\section*{Singlet--triplet mixing in an sp configuration}

\textbf{Student:} A line from a level labelled $^3P_1$ to $^1S_0$ changes the spin label. If an electric dipole cannot act on spin, where does the intensity come from?

\textbf{Lecturer:} From the label. The level is a mixture of $^3P_1$ and $^1P_1$, and we shall compute the mixture, then the line strength, the decay rate and the $g$ factor. Our premises are these: one s and one p electron outside closed subshells, a single configuration, the same radial functions for all its levels, and a spin--orbit term for the p electron as the only magnetic interaction inside the atom. The nuclear moment is left out. Angular momenta are in units of $\hbar$.

\subsection*{Problem 1: the electrostatic splitting}

Find the energies of $^1P$ and $^3P$ without spin--orbit coupling.

\textbf{Solution.}

\textbf{Lecturer:} Write $|m;\sigma\sigma'\rangle$ for the normalised determinant in which the s electron has spin $\sigma$ and the p electron has orbital projection $m$ and spin $\sigma'$. There are $3\times2\times2=12$ such states. What does the repulsion do to them?

\textbf{Student:} The direct term is the same for all twelve, because the s density is spherical. I put it into a common energy $E_0$. The exchange term has a minus sign from the determinant, and it connects $\sigma\sigma'$ with $\sigma'\sigma$.

\textbf{Lecturer:} So the electrostatic Hamiltonian is
\begin{equation}
H_{\mathrm{el}}=E_0-G_1P,\qquad P\,|m;\sigma\sigma'\rangle=|m;\sigma'\sigma\rangle ,
\label{eq:el}
\end{equation}
where $G_1$ is the exchange integral of the s and p orbitals.

\textbf{Student:} Is that the Slater integral $G^1(s,p)$ with an upper index?

\textbf{Lecturer:} It is a third of it. In the multipole expansion of the repulsion, the term of rank $k=1$ connects s with p. It carries a factor $4\pi/3$ and the square of the angular integral $\int Y_{00}Y_{10}Y_{10}\,d\Omega=1/\sqrt{4\pi}$. Thus
\begin{equation}
G_1=\frac{4\pi}{3}\,\frac{1}{4\pi}\,G^1(s,p)=\frac{1}{3}\,G^1(s,p).
\end{equation}

\textbf{Student:} Then the triplet spin functions are even under $P$ and the singlet is odd, so
\begin{equation}
E(^3P)=E_0-G_1,\qquad E(^1P)=E_0+G_1 .
\end{equation}
The gap is $2G_1$, not $G_1$.

\textbf{Lecturer:} Yes. From here on we take $G_1>0$, which puts the triplet below.

\subsection*{Problem 2: the spin--orbit matrix}

Add $H_{\mathrm{so}}=\zeta\,\mathbf l\cdot\mathbf s_p$ with $\zeta>0$, where $\mathbf s_p$ is the spin of the p electron. Find its matrix elements between the levels of Problem 1.

\textbf{Solution.}

\textbf{Student:} Why does the s electron have no such term?

\textbf{Lecturer:} Its orbital angular momentum is zero. Take the triplet first. The difference $\mathbf s_s-\mathbf s_p$ of the two spins is odd under their exchange, so it has no elements between two triplet states. Inside the triplet we may therefore replace $\mathbf s_p$ by half the total spin $\mathbf S$:
\begin{equation}
\langle {}^3P_J|H_{\mathrm{so}}|{}^3P_J\rangle=\frac{\zeta}{2}\langle\mathbf L\cdot\mathbf S\rangle=\frac{\zeta}{4}\left[J(J+1)-4\right].
\end{equation}

\textbf{Student:} That gives $\zeta/2$, $-\zeta/2$ and $-\zeta$ for $J=2,1,0$. And why not stop there? I have three levels and a splitting.

\textbf{Lecturer:} Because the same odd difference that vanishes inside the triplet can connect triplet and singlet. The full Hamiltonian conserves $J$, and $^1P$ has $J=1$, so $J=0$ and $J=2$ stay pure. For $J=1$ we must calculate. Use $M=1$ and fix the phases by
\begin{equation}
|{}^1P_1\rangle=\frac{|1;\uparrow\downarrow\rangle-|1;\downarrow\uparrow\rangle}{\sqrt2},
\label{eq:singlet}
\end{equation}
\begin{equation}
|{}^3P_1\rangle=\frac{1}{\sqrt2}\left[\frac{|1;\uparrow\downarrow\rangle+|1;\downarrow\uparrow\rangle}{\sqrt2}-|0;\uparrow\uparrow\rangle\right].
\label{eq:triplet}
\end{equation}

\textbf{Student:} I write $\mathbf l\cdot\mathbf s_p=l_zs_z+\frac12(l_+s_-+l_-s_+)$, with the second arrow as the p spin. On the first term of the singlet,
\begin{equation}
\mathbf l\cdot\mathbf s_p|1;\uparrow\downarrow\rangle=-\frac12|1;\uparrow\downarrow\rangle+\frac{1}{\sqrt2}|0;\uparrow\uparrow\rangle ,
\end{equation}
and on the second,
\begin{equation}
\mathbf l\cdot\mathbf s_p|1;\downarrow\uparrow\rangle=\frac12|1;\downarrow\uparrow\rangle .
\end{equation}

\textbf{Lecturer:} Subtract them, divide by $\sqrt2$, and compare with (\ref{eq:triplet}).

\textbf{Student:} The result is a pure triplet:
\begin{equation}
\mathbf l\cdot\mathbf s_p|{}^1P_1\rangle=-\frac{1}{\sqrt2}|{}^3P_1\rangle .
\end{equation}
So the singlet has no diagonal element, and the coupling is $-\zeta/\sqrt2$. Does the minus sign mean anything?

\textbf{Lecturer:} Reverse the sign of one basis state and the coupling becomes positive. The sign belongs to the phase convention. In the order $^3P_1$, $^1P_1$ the matrix is
\begin{equation}
H_{J=1}=\left(\begin{array}{cc}E_0-G_1-\zeta/2&-\zeta/\sqrt2\\-\zeta/\sqrt2&E_0+G_1\end{array}\right).
\label{eq:matrix}
\end{equation}

\subsection*{Problem 3: the mixing angle}

Find the two $J=1$ levels and their composition.

\textbf{Solution.}

\textbf{Lecturer:} Try the orthonormal pair
\begin{equation}
|-\rangle=\cos\theta\,|{}^3P_1\rangle+\sin\theta\,|{}^1P_1\rangle,\qquad
|+\rangle=-\sin\theta\,|{}^3P_1\rangle+\cos\theta\,|{}^1P_1\rangle .
\label{eq:states}
\end{equation}
Let $D=2G_1+\zeta/2$ be the difference of the diagonal elements in (\ref{eq:matrix}). Demand that the element between the pair vanish.

\textbf{Student:} I get
\begin{equation}
\langle-|H|+\rangle=\frac D2\sin2\theta-\frac{\zeta}{\sqrt2}\cos2\theta=0,
\end{equation}
and therefore
\begin{equation}
\tan2\theta=\frac{\sqrt2\,\zeta}{2G_1+\zeta/2}.
\label{eq:angle}
\end{equation}
But $2\theta$ is fixed only up to multiples of $\pi$. How do I know which root goes with the lower level?

\textbf{Lecturer:} Take $0<2\theta<\pi/2$ and evaluate the energy of $|-\rangle$. It is the mean of the diagonal elements minus $\frac12(D\cos2\theta+\sqrt2\,\zeta\sin2\theta)$. With (\ref{eq:angle}) this becomes
\begin{equation}
E_\mp=E_0-\frac{\zeta}{4}\mp\frac{\Delta}{2},\qquad \Delta=\sqrt{D^2+2\zeta^2}.
\label{eq:energies}
\end{equation}
So $|-\rangle$ is the lower level.

\textbf{Student:} Could the lower level become mostly singlet if I made $\zeta$ large enough?

\textbf{Lecturer:} Look at (\ref{eq:angle}). With $G_1>0$ its right side stays below $2\sqrt2$, the value at $G_1=0$. There $\tan\theta=1/\sqrt2$ and $\sin^2\theta=1/3$. The singlet share of the lower level thus stays below one third.

\textbf{Student:} And if I had the level energies but not $G_1$?

\textbf{Lecturer:} Use the amount $\delta$ by which mixing pushes the lower level below its diagonal element. The first row of the eigenvalue equation gives
\begin{equation}
\delta=\frac{\Delta-D}{2}=\frac{\zeta}{\sqrt2}\tan\theta .
\label{eq:shift}
\end{equation}
The unmixed levels supply $\zeta$, since $E(^3P_2)-E(^3P_0)=3\zeta/2$. The interval $E_--E(^3P_0)=\zeta/2-\delta$ then supplies $\delta$, and (\ref{eq:shift}) supplies $\theta$.

\subsection*{Problem 4: the line strengths}

Both $J=1$ levels decay to the ground level s$^2\,{}^1S_0$. Find the ratio of the two electric dipole line strengths.

\textbf{Solution.}

\textbf{Student:} Here is my objection again. Could the ground level also be a mixture?

\textbf{Lecturer:} In our single-configuration model it is the one determinant with s$\uparrow$ and s$\downarrow$. Let $D_q$ be a spherical component of the dipole operator and $d$ the one-electron element $\langle p,m=q|d_q|s\rangle$, which has the same value for each $q$. For $q=1$, promote each electron in turn.

\textbf{Student:} Promoting the down electron gives $|1;\uparrow\downarrow\rangle$. Promoting the up electron gives a determinant with p$\uparrow$ in front of s$\downarrow$. Reordering it costs a sign, so I get $-|1;\downarrow\uparrow\rangle$. Comparing with (\ref{eq:singlet}), the part inside the sp configuration is
\begin{equation}
D_1|s^2\,{}^1S_0\rangle\rightarrow d\left(|1;\uparrow\downarrow\rangle-|1;\downarrow\uparrow\rangle\right)=\sqrt2\,d\,|{}^1P_1\rangle .
\end{equation}

\textbf{Lecturer:} No triplet appears. Each excited level is reached through its singlet amplitude in (\ref{eq:states}). Define the line strength $S$ as the sum of squared dipole elements over all magnetic states and components. The three values of $q$ contribute equally:
\begin{equation}
S_-=6|d|^2\sin^2\theta,\qquad S_+=6|d|^2\cos^2\theta .
\end{equation}

\textbf{Student:} Then the intercombination line, from $|-\rangle$, and the resonance line, from $|+\rangle$, obey
\begin{equation}
\frac{S_-}{S_+}=\tan^2\theta .
\label{eq:strength}
\end{equation}
So nothing flips a spin during the emission?

\textbf{Lecturer:} Nothing does. The intercombination line borrows its strength: the sum $S_-+S_+=6|d|^2$ does not depend on $\theta$. From the bound in Problem 3, the ratio (\ref{eq:strength}) stays below one half.

\subsection*{Problem 5: the decay rates}

Turn the strength ratio into a ratio of spontaneous emission rates.

\textbf{Solution.}

\textbf{Student:} Both upper levels have $J=1$ and both lines end on the same level. Why is the rate ratio not $\tan^2\theta$ as well?

\textbf{Lecturer:} Because the rate also depends on the frequency. For an electric dipole transition in vacuum, with angular frequency $\omega$ and upper angular momentum $J_u$,
\begin{equation}
A=\frac{\omega^3}{3\pi\varepsilon_0\hbar c^3}\,\frac{S}{2J_u+1}.
\end{equation}
The factor $2J_u+1=3$ cancels in the ratio, but the cube does not. With wavenumbers $\tilde\nu_\mp$ of the two lines,
\begin{equation}
\frac{A_-}{A_+}=\left(\frac{\tilde\nu_-}{\tilde\nu_+}\right)^3\tan^2\theta .
\label{eq:rates}
\end{equation}

\textbf{Student:} The lower level has the smaller wavenumber, so the rate ratio is smaller than the strength ratio.

\textbf{Lecturer:} And the two wavenumbers are tied together. The lines share their final level, so by (\ref{eq:energies}), with energies expressed as wavenumbers,
\begin{equation}
\tilde\nu_+=\tilde\nu_-+\Delta .
\label{eq:partner}
\end{equation}

\subsection*{Problem 6: the $g$ factor}

Find $g$ of the lower $J=1$ level in a weak magnetic field, with the electron spin factor set to 2.

\textbf{Solution.}

\textbf{Lecturer:} To first order in the field, $g$ for $J=1$ is the expectation value of $L_z+2S_z$ in the state with $M=1$.

\textbf{Student:} The singlet (\ref{eq:singlet}) has $L_z=1$ and $S_z=0$, so $g=1$. In the triplet (\ref{eq:triplet}), half the weight has $L_z=1$, $S_z=0$, and half has $L_z=0$, $S_z=1$. That makes $g=\frac12+\frac12\cdot2=\frac32$. But in a mixture there should be cross terms too. In the line strength I was adding amplitudes!

\textbf{Lecturer:} The operator $L_z+2S_z$ commutes with $\mathbf S^2$, so it has no elements between singlet and triplet. Here the weights add:
\begin{equation}
g_-=\frac32\cos^2\theta+\sin^2\theta=\frac32-\frac12\sin^2\theta .
\label{eq:g}
\end{equation}

\textbf{Student:} Can I test that where I know the answer another way?

\textbf{Lecturer:} Put $G_1=0$, where $\sin^2\theta=1/3$ and (\ref{eq:g}) gives $4/3$. There the lower level consists of an s$_{1/2}$ electron with $g=2$ and a p$_{1/2}$ electron with $g=2/3$. For $M=1$ both have projection $1/2$, and $\frac12(2+\frac23)=\frac43$.

\subsection*{Problem 7: a model of the In$^+$ 5s5p line at 231 nm}

Treat a model In$^+$ ion with ground configuration 5s$^2$ and excited configuration 5s5p. Its assumed parameters are $G_1=9000$ cm$^{-1}$, $\zeta=2400$ cm$^{-1}$ and an intercombination line at a vacuum wavelength of 231 nm. Find the mixing, the strength and rate ratios, and $g_-$.

\textbf{Solution.}

\textbf{Student:} The coupling is small compared with the gap, so I would use first-order perturbation theory with the gap $2G_1$. The singlet amplitude is $\zeta/(2\sqrt2\,G_1)$, and its square is 0.889\,\%.

\textbf{Lecturer:} Now keep the $\zeta/2$ in the gap and diagonalise.

\textbf{Student:} Equation (\ref{eq:angle}) gives $\tan2\theta=0.177$, so $\theta=0.0875$ rad. The strength ratio is
\begin{equation}
\frac{S_-}{S_+}=\tan^2\theta=0.769\,\% .
\end{equation}
My estimate was too large by a factor of 1.16.

The step from first-order perturbation theory to diagonalisation is shown in the plot of the strength ratio against $\zeta/G_1$, the only parameter on which it depends; the vertical line marks our model at $\zeta/G_1=0.267$. The two curves approach each other for weak coupling, with my estimate always the higher one. For strong coupling the estimate keeps rising past one half, while the full result levels off below that bound.

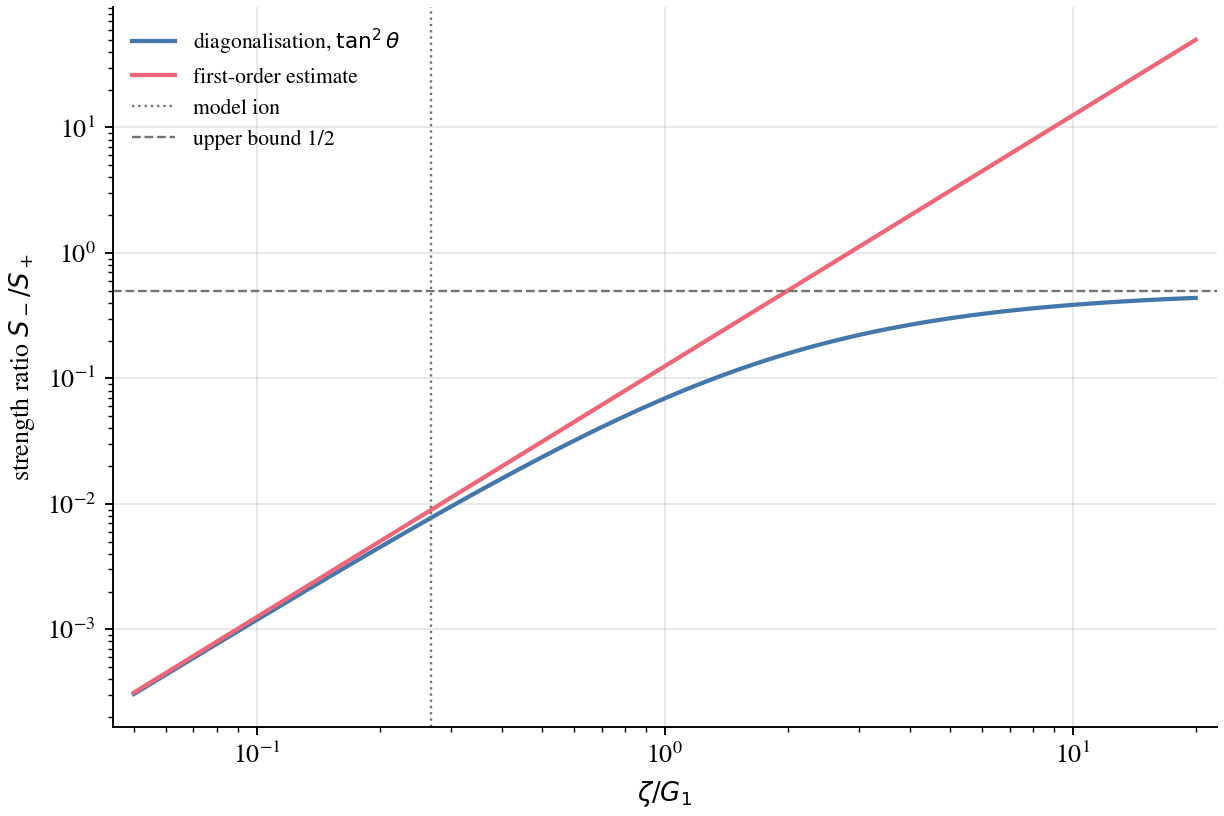

\textbf{Lecturer:} The diagonal spin--orbit energy lowers $^3P_1$ and widens the gap, which reduces the mixing. Next, the rates.

\textbf{Student:} The wavelength gives $\tilde\nu_-=43290$ cm$^{-1}$. The splitting is $\Delta=19498$ cm$^{-1}$, so (\ref{eq:partner}) puts the resonance line at $\tilde\nu_+=62788$ cm$^{-1}$, or 159.3 nm. With (\ref{eq:rates}),
\begin{equation}
\frac{A_-}{A_+}=0.328\times\tan^2\theta=0.252\,\% .
\end{equation}

\textbf{Lecturer:} Leaving out the cube would have overstated the rate ratio by a factor of 3.05. And the magnetic response?

\textbf{Student:} The singlet share is $\sin^2\theta=0.763\,\%$, and (\ref{eq:g}) gives $g_-=1.4962$. That is a tiny change from $3/2$. Is there a more sensitive sign of the mixing in the energies?

\textbf{Lecturer:} Compare the triplet intervals. Without mixing, $E(^3P_2)-E(^3P_1)$ is twice $E(^3P_1)-E(^3P_0)$. With mixing, (\ref{eq:shift}) gives a shift $\delta=149$ cm$^{-1}$, and the ratio becomes
\begin{equation}
\frac{\zeta+\delta}{\zeta/2-\delta}=2.42 .
\end{equation}

\textbf{Student:} So the interval ratio changes by a larger fraction than $g$ does, because $\delta$ is linear in $\tan\theta$ while $g$ contains $\sin^2\theta$. May I quote these numbers for the real ion?

\textbf{Lecturer:} Quote them for the model, since they rest on its assumed parameters. Given $G_1$, $\zeta$ and one wavelength, the premises we began with fix both ratios and the $g$ factor:
\begin{equation}
\frac{S_-}{S_+}=\tan^2\theta,\qquad
\frac{A_-}{A_+}=\left(\frac{\tilde\nu_-}{\tilde\nu_-+\Delta}\right)^3\tan^2\theta,\qquad
g_-=\frac32-\frac12\sin^2\theta .
\end{equation}